## Poole law for overlapping Coulomb centres: limits and scaling

### Premises and dimensional analysis

A carrier of charge $+q$ ($q>0$) sits on a centre that has charge $-q$ when empty. The next centre, a distance $s$ away along the field $F\ge 0$, is empty. With $\varepsilon=\varepsilon_r\varepsilon_0$ and $A=q^2/(4\pi\varepsilon)$, the carrier energy between the two centres is

$$U(x)=-\frac{A}{x}-\frac{A}{s-x}-qFx,\qquad 0<x<s .$$

The bound level is held at $-E_0$, where $E_0$ is the depth of an isolated centre below its continuum edge. The barrier is then $E_0-\Delta$, with $\Delta=-\max U$.

The lowering $\Delta$ depends on $A$ (energy × length), $s$ (length) and $qF$ (energy/length). Three quantities in two dimensions leave one group:

$$f=\frac{qFs^2}{A},\qquad \Delta=\frac{A}{s}\,\lambda(f),\qquad \lambda(f)=\min_{0<u<1}\left[\frac1u+\frac1{1-u}+fu\right],$$

where $u=x/s$. Temperature adds the group $g=A/(skT)$, and the depth adds $E_0/kT$.

### The barrier at small and large $f$

**Small $f$.** Put $u=\tfrac12-y$. Then

$$\frac1u+\frac1{1-u}=\frac{1}{\tfrac14-y^2}=4+16y^2+64y^4+\dots$$

Minimising $4+16y^2+f/2-fy$ gives $y=f/32$. The quartic term, evaluated at this point, supplies the next correction:

$$\lambda=4+\frac f2-\frac{f^2}{64}+\frac{f^4}{2^{14}}+\dots$$

In physical units, to second order in the field,

$$\Delta=\frac{q^2}{\pi\varepsilon s}+\frac{qFs}{2}-\frac{\pi\varepsilon F^2s^3}{16}.$$

The linear term is the Poole lowering: the field acts over half the spacing.

**Large $f$.** The maximum moves towards $u=0$, where $1/(1-u)=1+u+O(u^2)$. Minimising $1/u+(f+1)u+1$ gives $2\sqrt{f+1}+1$, hence

$$\lambda=2\sqrt f+1+\frac1{\sqrt f}+O(1/f),\qquad \Delta=\sqrt{\frac{q^3F}{\pi\varepsilon}}+\frac{q^2}{4\pi\varepsilon s}+\dots$$

The first term is the Poole-Frenkel lowering of an isolated centre. The second is the potential of the neighbour at the emitting centre.

**Bounds for every $f$.** Setting $u=\tfrac12$ in the bracket gives an upper bound on the minimum. Using $1/(1-u)\ge1$ and $1/u+fu\ge2\sqrt f$ gives a lower one:

$$1+2\sqrt f\;\le\;\lambda(f)\;\le\;4+\frac f2 .$$

The bounds differ by $1+\tfrac12(\sqrt f-2)^2$, so they never meet. They come closest at $f=4$, where their slopes $1/\sqrt f$ and $\tfrac12$ agree. This point defines the Poole to Poole-Frenkel crossover.

The plot below shows the numerical minimum $\lambda(f)$ between its two bounds, with the crossover $f=4$ marked; in these reduced variables no other parameter enters. The minimum leaves the upper bound, which is the linear Poole form, as $f$ grows and approaches the lower one, which has the square-root dependence of the Poole-Frenkel form.

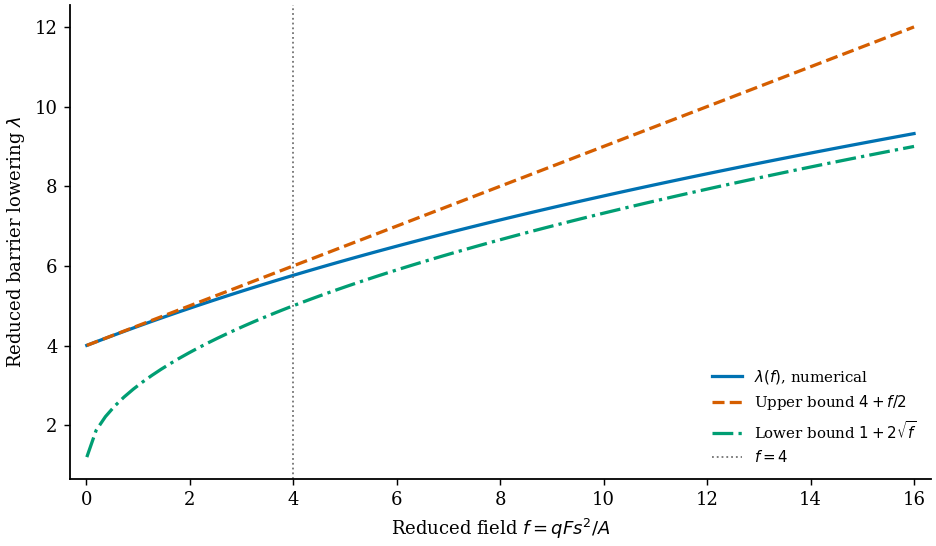

### The current

Let $n$ carriers per volume attempt escape at a constant frequency $\nu$, and let each escape end on the adjacent centre. Each barrier is computed from its two flanking centres alone, and it must be much larger than $kT$. For the backward jump $f$ is replaced by $-f$. The reflection $u\to1-u$ gives $\lambda(-f)=\lambda(f)-f$, so the backward rate is $e^{-fg}=e^{-qFs/kT}$ times the forward one. Subtracting the rates yields

$$J=2qns\nu\,e^{-E_a/kT}\,e^{g\psi(f)}\sinh z,$$

$$E_a=E_0-\frac{q^2}{\pi\varepsilon s},\qquad z=\frac{qFs}{2kT}=\frac{fg}{2},\qquad \psi=\lambda-4-\frac f2\le0 .$$

Dropping $g\psi$ gives the Poole law $J\propto e^{-E_a/kT}\sinh(qFs/2kT)$. Its ohmic limit is $J_\Omega=2qns\nu e^{-E_a/kT}z$, so that

$$\frac{J}{J_\Omega}=e^{g\psi}\,\frac{\sinh z}{z}.$$

### Regimes of each parameter

- **Field, small.** With $\sinh z/z=1+z^2/6+\dots$ and $\psi=-f^2/64+\dots$,
$$\frac{J}{J_\Omega}=1+f^2\left(\frac{g^2}{24}-\frac{g}{64}\right)+\dots$$
The current first bends upwards if $g>3/8$ and downwards if $g<3/8$.
- **Field, large.** The backward jump drops out and $\ln J$ follows $\Delta/kT$ in its large-$f$ form. The activated description ends before $\Delta$ reaches $E_0$.
- **Temperature, low.** Since $2\sinh z=e^z(1-e^{-2z})$, the current is the forward current times $1-e^{-qFs/kT}$.
- **Temperature, high** ($kT\gg A/s$ and $kT\gg qFs$, but still well below the barrier). At fixed $f$, $J/J_\Omega=1+g\psi(f)+O(g^2)$. The leading correction is negative and scales as $1/T$.
- **Spacing, small.** Here $z^2\propto s^2$ while $f^2g\propto s^3$, so the leading correction to $J_\Omega$ is $z^2/6$. The spacing must stay above $s_0=q^2/(\pi\varepsilon E_0)$, where $E_a$ vanishes.
- **Spacing, large.** At fixed field $f\propto s^2$ grows, and $\Delta$ tends to the Poole-Frenkel value with the correction $q^2/(4\pi\varepsilon s)$.
- **Permittivity, small.** $f\propto\varepsilon$ is small, and the correction to the Poole lowering, $-\pi\varepsilon F^2s^3/16$, is linear in $\varepsilon$. The condition $E_a>0$ requires $\varepsilon>q^2/(\pi sE_0)$.
- **Permittivity, large.** $\Delta$ falls as $\varepsilon^{-1/2}$, with a correction proportional to $1/\varepsilon$.
- **Depth and density.** $E_0$ enters through $e^{-E_0/kT}$ and $n$ as a linear factor; neither moves the crossovers below.

### Where the crossovers lie

The ohmic range ends near $z=1$, and the Poole range ends near $f=4$:

$$F_1=\frac{2kT}{qs},\qquad F_2=\frac{q}{\pi\varepsilon s^2},\qquad \frac{F_2}{F_1}=2g .$$

Thus $F_1\propto T/s$, while $F_2\propto1/(\varepsilon s^2)$ is independent of temperature. An exponential Poole range between them requires $g>\tfrac12$, or

$$s<s_w=\frac{q^2}{2\pi\varepsilon kT}.$$

For larger spacings $F_2$ lies below $F_1$, and the barrier changes its form while the current is still near its ohmic range.

The quadratic term alone lowers $J$ by a factor $e$ at $f=8/\sqrt g$. This lies below $f=4$ if $g>4$; the factor $e^{g\psi}$ must then be kept even inside the Poole range.

### Numbers for an amorphous GeTe line cell

Consider a model cell with a line of length 100 nm at 300 K and a uniform field $F=V/L$. The assumed parameters are $\varepsilon_r=$ 12, $s=$ 4 nm and $E_0=$ 0.45 eV. The results below belong to this model.

The Coulomb energy is $A/s=$ 30.0 meV, so $g=$ 1.16. The overlap lowers the zero-field barrier by 120 meV, to $E_a=$ 0.330 eV. The limiting spacings are $s_0=$ 1.07 nm and $s_w=$ 9.28 nm, and the assumed spacing lies between them.

The crossovers are at

- $F_1=$ 0.0129 V/nm, or 1.29 V across the line;
- $F_2=$ 0.0300 V/nm, or 3.00 V across the line.

At $F_2$ the numerical minimum is $\lambda=$ 5.76, between the bounds 5 and 6, and the barrier top lies at $u=$ 0.387.

Three voltages sample the three ranges. "Poole" denotes $4+f/2-f^2/64$, and "Poole-Frenkel" denotes $2\sqrt f+1+1/\sqrt f$.

| $V$ (V) | $f$ | $z$ | $\lambda$, numerical | Poole | Poole-Frenkel | $J/J_\Omega$ |
|---|---|---|---|---|---|---|
| 0.5 | 0.667 | 0.387 | 4.33 | 4.33 | 3.86 | 1.02 |
| 2 | 2.67 | 1.55 | 5.23 | 5.22 | 4.88 | 1.28 |
| 10 | 13.3 | 7.74 | 8.66 | 7.89 | 8.58 | 14.5 |

At 2 V the linear lowering is 40.0 meV and the quadratic term takes back 3.33 meV. At this voltage the Poole expansion is closer to the numerical minimum than the Poole-Frenkel one; at 10 V the order is reversed. The barrier remaining at 10 V is 0.190 eV, which is 7.35 times $kT$.

Halving $s$ at fixed $\varepsilon$ and $T$ doubles $F_1$ and quadruples $F_2$. The Poole range then widens from a ratio $F_2/F_1=$ 2.32 to 4.64.